# Laplace's integral for $P_l$, its large-$l$ forms, and the eikonal limit

I want to turn the partial-wave series for a keV electron scattered by a gold atom,

$$f(t)=\frac1{ik}\sum_{l=0}^\infty\left(l+\tfrac12\right)\left(e^{2i\delta_l}-1\right)P_l(\cos t),$$

into an integral over impact parameters. Here $k$ is the wave number, $t$ the scattering angle and $\delta_l$ the real phase shifts. I need $P_l(\cos t)$ at large $l$, both at fixed $t$ and for $t$ of order $1/l$.

How do Laplace's integral and the cosine and Bessel approximations follow, and where does $l+\frac12$ come from? I would like two derivations that do not lean on each other, the assumptions of each, and a bound on the error I make in $f$.

---

## Answer

Let $l$ be a non-negative integer, put $\lambda=l+\frac12$, and normalise by $P_l(1)=1$. Angles are in radians. There are four statements to prove. For $0\le t\le\pi$,

$$P_l(\cos t)=\frac1\pi\int_0^\pi(\cos t+i\sin t\cos\phi)^l\,d\phi,\tag{1}$$

$$|P_l(\cos t)|\le1.\tag{2}$$

Uniformly on $0\le t\le\pi/2$,

$$P_l(\cos t)=\sqrt{\frac t{\sin t}}\,J_0(\lambda t)+R_l(t),\qquad R_l=O(t/\lambda).\tag{3}$$

For fixed $\varepsilon>0$ and $l\to\infty$, uniformly on $\varepsilon\le t\le\pi-\varepsilon$,

$$P_l(\cos t)=\sqrt{\frac2{\pi\lambda\sin t}}\left[\cos\left(\lambda t-\frac\pi4\right)+O(1/\lambda)\right].\tag{4}$$

The errors are additive, so the statements keep their meaning at the zeros of $P_l$. In the prefactor of (4), $\lambda$ may be replaced by $l$, since that is a relative change of order $1/l$. In the phase the same replacement would cause a shift $t/2$, which does not decrease with $l$.

The substitutions $t\to\pi-t$ and $\phi\to\pi-\phi$ in (1) give the parity $P_l(-x)=(-1)^lP_l(x)$. The cosine in (4) has the same parity. Once (1) is proved, it therefore suffices to treat $t\le\pi/2$.

## Route 1: contour integration

### From Schläfli to Laplace

Define $P_l$ by Rodrigues' formula,

$$P_l(x)=\frac1{2^l\,l!}\frac{d^l}{dx^l}(x^2-1)^l.$$

Cauchy's formula for the $l$th derivative turns this into Schläfli's integral,

$$P_l(x)=\frac1{2\pi i}\oint\frac{(\zeta^2-1)^l}{2^l(\zeta-x)^{l+1}}\,d\zeta,$$

taken once anticlockwise around $x$. The integrand is analytic for $\zeta\ne x$, so we may choose the contour. For $x=\cos t$ with $0<t<\pi$, take the circle $\zeta=\cos t+i\sin t\,e^{i\phi}$. On it

$$\zeta^2-1=2(\zeta-x)\,w,\qquad w=\cos t+i\sin t\cos\phi,$$

and $d\zeta/(\zeta-x)=i\,d\phi$. The powers of $2(\zeta-x)$ cancel and leave the average of $w^l$ over a full period of $\phi$. Since $w$ is even in $\phi$, this is (1). The end values $t=0$ and $t=\pi$ follow by continuity.

The modulus of $w$ obeys

$$|w|^2=1-\sin^2t\,\sin^2\phi\le1.$$

Thus $P_l$ is an average of numbers in the unit disc, which proves (2).

### A second deformation

Take $0<t\le\pi/2$ and use $w$ as the integration variable. As $\phi$ goes from $0$ to $\pi$, $w$ runs along the chord from $e^{it}$ to $e^{-it}$. On the chord

$$D(w)\equiv1-2w\cos t+w^2=\sin^2t\,\sin^2\phi,$$

so $dw=-i\sqrt D\,d\phi$ with the positive root, and

$$P_l(\cos t)=\frac1{i\pi}\int_{e^{-it}}^{e^{it}}\frac{w^l\,dw}{\sqrt{D(w)}}.$$

The zeros of $D$ are the two end points. The singularities there are inverse square roots, so small arcs around them contribute nothing in the limit. We can therefore push the chord onto the arc $w=e^{i\psi}$, $|\psi|\le t$.

On that arc $D=2e^{i\psi}(\cos\psi-\cos t)$. Because $D$ is positive on the real segment from $\cos t$ to $1$, the root is the branch that is positive at $\psi=0$. The result is the Mehler–Dirichlet integral,

$$P_l(\cos t)=\frac1\pi\int_{-t}^{t}\frac{e^{i\lambda\psi}\,d\psi}{\sqrt{2(\cos\psi-\cos t)}}.\tag{5}$$

Here is the origin of $l+\frac12$: the factor $w^l$ supplies $e^{il\psi}$, the differential supplies $e^{i\psi}$, and $1/\sqrt D$ supplies $e^{-i\psi/2}$.

### The Bessel form

Put $\psi=ts$ and $S(x)=\sin x/x$. Writing the difference of cosines as a product of sines gives

$$P_l(\cos t)=\frac1\pi\int_{-1}^1\frac{e^{i\lambda ts}\,g(s,t)}{\sqrt{1-s^2}}\,ds,$$

$$g(s,t)=\left[S\!\left(\frac{t(1+s)}2\right)S\!\left(\frac{t(1-s)}2\right)\right]^{-1/2}.$$

On the rectangle $|s|\le1$, $0\le t\le\pi/2$, both arguments of $S$ lie in $[0,\pi/2]$. There $S$ is positive, so $g$ is analytic. It is even in $t$, equals $1$ at $t=0$, and equals $\sqrt{t/\sin t}$ at both $s=1$ and $s=-1$. Hence

$$g(s,t)=\sqrt{\frac t{\sin t}}+t^2(1-s^2)\,h(s,t),$$

where $h$ is analytic on the rectangle and independent of $l$. By Poisson's integral,

$$J_0(\kappa)=\frac1\pi\int_{-1}^1\frac{e^{i\kappa s}}{\sqrt{1-s^2}}\,ds,$$

the first term of $g$ gives the leading term of (3). Integrate the second by parts. The boundary terms vanish with $\sqrt{1-s^2}$, and

$$R_l=\frac{it}{\pi\lambda}\int_{-1}^1e^{i\lambda ts}\,\frac{\partial}{\partial s}\left[\sqrt{1-s^2}\,h\right]ds.$$

The derivative is bounded by a constant times $(1-s^2)^{-1/2}$, which is integrable. So $|R_l|\le Ct/\lambda$ with $C$ independent of $l$ and $t$. This proves (3).

### The cosine form

Now let $\varepsilon\le t\le\pi/2$, and split (5) with smooth cutoffs into an interior piece and two end pieces. The phase $\lambda\psi$ has no stationary point. Repeated integration by parts then shows that the interior piece falls faster than any power of $1/\lambda$.

Near the upper end put $\sigma=t-\psi$, so that

$$2(\cos\psi-\cos t)=2\sigma\sin t\,[1+O(\sigma)].$$

Erdélyi's end-point lemma says that, for $\mu>0$ and a smooth function $\chi$ that vanishes beyond some finite $\sigma$,

$$\int_0^\infty\sigma^{\mu-1}\chi(\sigma)e^{-i\lambda\sigma}d\sigma=\frac{\Gamma(\mu)e^{-i\pi\mu/2}}{\lambda^\mu}\,\chi(0)+O(\lambda^{-\mu-1}).$$

With $\mu=\frac12$, the upper end contributes

$$\frac{e^{i\lambda t}}{\pi\sqrt{2\sin t}}\sqrt{\frac\pi\lambda}\,e^{-i\pi/4}=\frac{e^{i(\lambda t-\pi/4)}}{\sqrt{2\pi\lambda\sin t}},$$

up to $O(\lambda^{-3/2})$. The remainder is uniform because the derivatives of $\chi$ are bounded uniformly for $t\ge\varepsilon$. The lower end gives the complex conjugate, and the sum is (4).

## Route 2: the differential equation

### Laplace's integral from a harmonic polynomial

Start afresh. Define $P_l(\cos t)$ as the solution of Legendre's equation

$$y''+\cot t\;y'+l(l+1)\,y=0\tag{6}$$

that is bounded at $t=0$ and has $y(0)=1$. Primes mean $d/dt$. The Wronskian of two independent solutions is proportional to $1/\sin t$, so a second solution diverges like $\ln t$. The definition thus fixes $y$ uniquely.

The polynomial $(z+ix)^l$ in Cartesian coordinates is harmonic, since

$$\nabla^2(z+ix)^l=l(l-1)(1+i^2)(z+ix)^{l-2}=0.$$

In spherical coordinates, with polar angle $t$ and azimuth $\phi$, it equals $r^l(\cos t+i\sin t\cos\phi)^l$. Rotations about the $z$ axis commute with the Laplacian, so its average over $\phi$ is harmonic too.

That average has the form $r^ly(t)$, and Laplace's equation for such a function is (6). The function $y$ is bounded and equals $1$ at $t=0$, so it is $P_l(\cos t)$. This proves (1). The substitution $\phi\to\pi-\phi$ shows that $y$ is real and even in $t$.

### The bound from a decreasing energy

For $l=0$ we have $y=1$. For $l\ge1$ define

$$W=y^2+\frac{y'^2}{l(l+1)}.$$

Equation (6) gives

$$W'=-\frac{2\cot t\;y'^2}{l(l+1)}\le0\qquad(0<t\le\pi/2).$$

Since $y'(0)=0$, we have $W(0)=1$, and so $y^2\le W\le1$. Parity extends this to the other hemisphere and proves (2).

### The Bessel form from a Green's function

Remove the first derivative from (6) by setting $u=\sqrt{\sin t}\;y$:

$$u''+\left[\lambda^2+\frac1{4\sin^2t}\right]u=0.\tag{7}$$

On this route $l+\frac12$ appears because the substitution adds $\frac14$ to $l(l+1)$. Separate the singular part of the coefficient by writing

$$u''+\omega^2u=-qu,$$

$$\omega^2=\lambda^2+\frac1{4t^2},\qquad q=\frac14\left(\frac1{\sin^2t}-\frac1{t^2}\right).$$

The function $q$ is positive and bounded on $(0,\pi/2]$. By Bessel's equation, the homogeneous equation has the solutions $v=\sqrt t\,J_0(\lambda t)$ and $\sqrt t\,Y_0(\lambda t)$, whose Wronskian is $2/\pi$. Its Green's function for $t\ge s$ is therefore

$$G(t,s)=\frac\pi2\sqrt{ts}\,\bigl[Y_0(\lambda t)J_0(\lambda s)-J_0(\lambda t)Y_0(\lambda s)\bigr],$$

with $G=0$ and $\partial_tG=1$ at $t=s$.

The quantity $(\partial_tG)^2+\omega^2G^2$ starts from $1$ at $t=s$. Its $t$ derivative is $(\omega^2)'G^2\le0$, so it stays at or below $1$. It follows that $|G|\le1/\omega\le1/\lambda$.

Variation of constants now gives

$$u(t)-v(t)=-\int_0^tG(t,s)\,q(s)\,u(s)\,ds.\tag{8}$$

No homogeneous term can be added. Both $u$ and $v$ behave as $\sqrt t\,[1+O(t^2)]$, so both sides of (8) are $O(t^{3/2})$ as $t\to0$, and no nonzero combination of the two homogeneous solutions is that small.

By (2), $|u(s)|\le\sqrt{\sin s}\le\sqrt{\sin t}$ for $s\le t\le\pi/2$. Insert this and the bound on $G$ into (8), and divide by $\sqrt{\sin t}$:

$$|R_l(t)|\le\frac{Q(t)}\lambda,\qquad Q(t)=\int_0^tq\,ds=\frac14\left(\frac1t-\cot t\right).\tag{9}$$

The partial-fraction expansion of the cotangent gives

$$\frac{Q(t)}t=\frac12\sum_{j=1}^\infty\frac1{j^2\pi^2-t^2}.$$

This increases from $1/12$ at $t=0$ to $1/\pi^2$ at $t=\pi/2$. Hence $|R_l|\le t/(\pi^2\lambda)$ for every $l\ge0$, which is (3) with an explicit constant.

The plot below shows the remainder $R_l(t)$, with its sign, for $l=$ 20, together with the limits $\pm Q(t)/\lambda$ set by (9). The remainder oscillates with an amplitude that grows from the pole towards the equator, and it stays well inside the limits, which open almost linearly in $t$. The margin is wide because (9) replaces the oscillating factors $G$ and $u$ in (8) by upper bounds on their moduli.

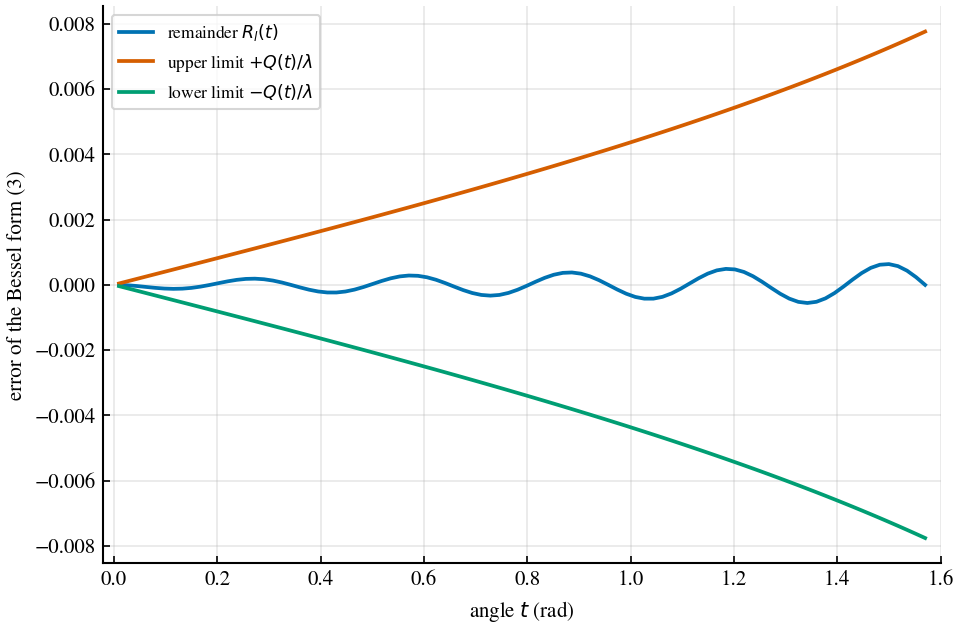

### The cosine form from the equator

At $t=\pi/2$, (1) reduces to Wallis' integral. It gives $P_l(0)=0$ for odd $l$, and

$$P_{2n}(0)=\frac{(-1)^n}{4^n}\binom{2n}{n},\qquad\left.\frac{dP_l}{dx}\right|_{x=0}=l\,P_{l-1}(0).$$

Put $A=\sqrt{2/(\pi\lambda)}$. Stirling's formula turns these values into initial data for (7):

$$u(\pi/2)=A\cos\frac{l\pi}2\,[1+O(1/\lambda)],$$

$$u'(\pi/2)=-\lambda A\sin\frac{l\pi}2\,[1+O(1/\lambda)].$$

Let $u_0$ solve $u_0''+\lambda^2u_0=0$ with the same data. Since $\lambda(t-\pi/2)+l\pi/2=\lambda t-\pi/4$,

$$u_0=A\left[\cos\left(\lambda t-\frac\pi4\right)+O(1/\lambda)\right].$$

Treating the remaining term of (7) as a source gives

$$u(t)=u_0(t)+\frac1\lambda\int_t^{\pi/2}\frac{\sin\lambda(t-s)}{4\sin^2s}\,u(s)\,ds.$$

The integral of $1/(4\sin^2s)$ over this range is $\frac14\cot t$. If $M=A[1+O(1/\lambda)]$ is the amplitude of $u_0$, Grönwall's inequality yields

$$|u-u_0|\le M\left[\exp\left(\frac{\cot t}{4\lambda}\right)-1\right].$$

Dividing by $\sqrt{\sin t}$ proves (4). It also shows that, for $\lambda\sin t\ge1$, the error inside the bracket of (4) is $O\bigl(1/(\lambda\sin t)\bigr)$. So "away from the poles" means $\lambda\sin t\gg1$.

## What each route assumes

**Both routes** take $l$ to be a non-negative integer and $t$ to be real. Both prove (3) on $0\le t\le\pi/2$. In the backward hemisphere, parity gives the corresponding form $(-1)^l\sqrt{(\pi-t)/\sin t}\,J_0\bigl(\lambda(\pi-t)\bigr)$.

**Route 1** starts from Rodrigues' formula.

- Integer $l$ makes Schläfli's integrand single-valued, so that the circle is an admissible contour.
- Real $t$ gives $|w|\le1$ and puts the zeros of $D$ on the unit circle.
- The tools are Cauchy's theorems, Poisson's integral for $J_0$ and Erdélyi's lemma. No differential equation enters.
- The phase $-\pi/4$ comes from the inverse square root at the ends of (5). The constant $C$ is left undetermined.

**Route 2** starts from Legendre's equation and boundedness at the pole.

- Integer $l$ makes $(z+ix)^l$ a polynomial, harmonic in all space.
- Real $t$ and real $\lambda$ give the two monotonic energies that bound $y$ and $G$.
- The tools are Bessel's equation with its Wronskian, the cotangent expansion, the formulas of Wallis and Stirling, and Grönwall's inequality. No contour enters.
- The phase $-\pi/4$ comes from the data at the equator, and the error bound (9) is explicit.

The two starting definitions describe the same function, because each leads to (1). For $l=$ 20, the leading terms of (3) and (4) compare with $P_l$ as follows.

| $t$ | $P_l(\cos t)$ | Bessel form | Cosine form | $\lvert R_l\rvert$ | Bound (9) |
|---|---|---|---|---|---|
| 0.05 | 0.75421 | 0.75425 | 0.76574 | 4.6 × 10⁻⁵ | 2.0 × 10⁻⁴ |
| 0.3 | 0.19139 | 0.19124 | 0.19675 | 1.5 × 10⁻⁴ | 0.0012 |
| 1.2 | 0.04520 | 0.04473 | 0.04563 | 4.8 × 10⁻⁴ | 0.0054 |

## Your scattering amplitude

Insert the leading term of (3) into your series and call the result $f_B$:

$$f_B(t)=\frac1{ik}\sqrt{\frac t{\sin t}}\sum_l\lambda\left(e^{2i\delta_l}-1\right)J_0(\lambda t).$$

The weight $\lambda$ cancels the $1/\lambda$ in (9), and $|e^{2i\delta_l}-1|=2|\sin\delta_l|$. For $t\le\pi/2$, provided $\sum_l\lambda|\sin\delta_l|$ converges,

$$|f-f_B|\le\frac{2Q(t)}k\sum_l|\sin\delta_l|.\tag{10}$$

This bound includes the low partial waves, since (9) holds for every $l$.

The eikonal integral needs two further premises. First, take $\delta_l=\delta(b)$ at the impact parameter $b=\lambda/k$, where $\delta(b)$ is the phase for a straight path through the potential $V$:

$$\delta(b)=-\frac m{2\hbar^2k}\int_{-\infty}^\infty V\!\left(\sqrt{b^2+z^2}\right)dz,$$

with $m$ the electron mass. Second, replace the sum, which samples $b$ at the midpoints of intervals of width $1/k$, by $k\int db$. Then

$$f(t)\approx-ik\sqrt{\frac t{\sin t}}\int_0^\infty\left(e^{2i\delta(b)}-1\right)J_0(kbt)\,b\,db.$$

For numbers, take a model gold atom: a fixed charge $Z=$ 79 with

$$V(r)=-\frac{Ze^2}{4\pi\varepsilon_0r}\,e^{-r/a}$$

and an assumed screening length $a=$ 0.1 Å. Treat the electron as spinless and nonrelativistic, with kinetic energy $\hbar^2k^2/2m=$ 20 keV. The straight-path phase is then a modified Bessel function,

$$\delta(b)=\eta\,K_0(b/a),\qquad\eta=\frac{Ze^2m}{4\pi\varepsilon_0\hbar^2k},$$

with $k=$ 72.5 Å⁻¹, $ka=$ 7.25 and $\eta=$ 2.06.

Use these phases in both $f$ and $f_B$, and cut all sums at $l=$ 80. The bound (10) was obtained term by term, so it holds for the cut sums. The model gives:

| $t$ | $\lvert f\rvert$ (Å) | $\lvert f-f_B\rvert$ (Å) | Bound (10) (Å) |
|---|---|---|---|
| 0.05 | 1.71 | 9.6 × 10⁻⁵ | 0.0012 |
| 0.1 | 1.15 | 3.1 × 10⁻⁴ | 0.0023 |
| 0.2 | 0.475 | 7.3 × 10⁻⁴ | 0.0046 |

At the largest of these angles, (10) limits the error from replacing $P_l$ by its Bessel form to 0.98 % of the model's $|f|$.